# Reading a drift velocity from a carrier temperature

The drift velocity of electrons in a semiconductor is an electrical quantity, obtained from a current or a transit time. Their mean energy can be found optically: the high-energy tail of the luminescence gives a carrier temperature. The two experiments share no apparatus, but energy conservation ties their results together. In a steady state, the power the field feeds into each carrier, $eFv$ (charge $e$, field $F$, drift velocity $v$), must equal the power lost to lattice vibrations. If the loss is known as a function of mean energy, a thermometer becomes a speedometer.

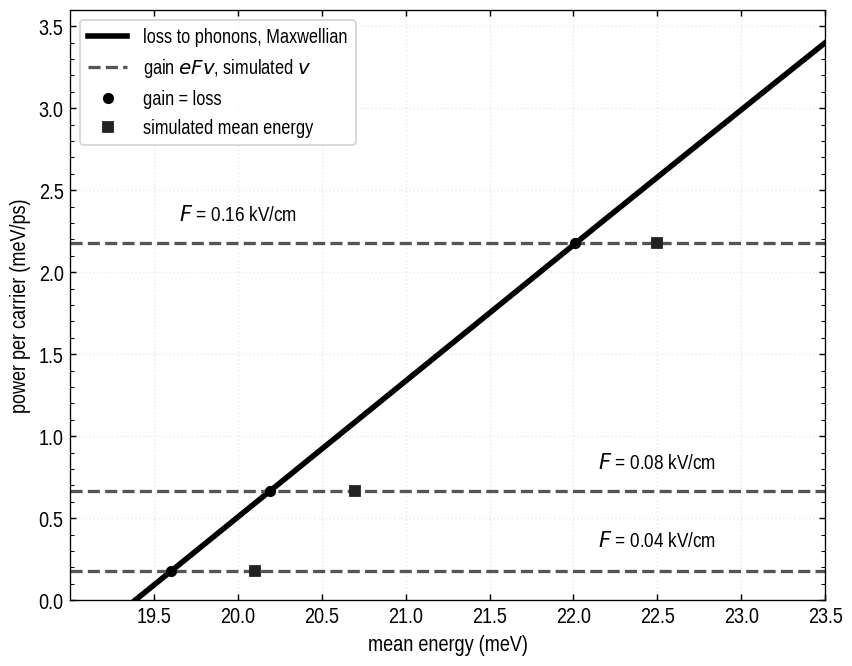

The figure tests this on a Monte Carlo simulation of one electron in a model semiconductor resembling GaSb, with a parabolic band and a lattice at 150 K. The solid line is the loss to optical phonons, calculated for a Maxwellian energy distribution. It reaches zero where the carriers are as warm as the lattice. The squares show the mean energies found in the simulation, each at the height of its actual power gain.

Suppose only the mean energy at 0.16 kV/cm were known. From the top square, go straight up to the solid line: the loss there is about 2.6 meV/ps. This field supplies 16 meV per micrometre, so the inferred velocity is

$$v \approx \frac{2.6\ \text{meV/ps}}{16\ \text{meV/µm}} \approx 0.16\ \text{µm/ps} = 1.6\times10^5\ \text{m/s}.$$

The dashed line through the square, divided by the same 16, gives the velocity actually simulated. It is lower by about a sixth, a useful agreement for a method that needs no current measurement.

Now do the same from the lowest square. The solid line above it stands more than three times as high as the dashed line, and the inferred velocity is too large by that factor. Yet the horizontal distance from circle to square is nearly the same at all three fields. The line's slope turns that distance into a power error of about 0.4 meV/ps, which is modest beside the top dashed line but larger than the whole gain at the bottom one.

Part of the distance may be real: if the field leaves fewer fast electrons than a Maxwellian has, fewer can emit phonons, and the mean energy must rise to compensate. That effect should fade in weak fields. Sampling scatter need not, and it is present: two further runs gave 19.6 meV at 0.01 kV/cm but 19.4 meV at 0.02 kV/cm, the reverse of heating. The three squares cannot separate the two causes.

For an experiment, the consequence is a division of labour. Near equilibrium, measure the velocity electrically and use the balance to predict the small heating. Optical thermometry becomes a reasonable route to the velocity only once the heating clearly exceeds the uncertainty in the mean energy.

Time and hardware: the run behind this needed 6.9 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
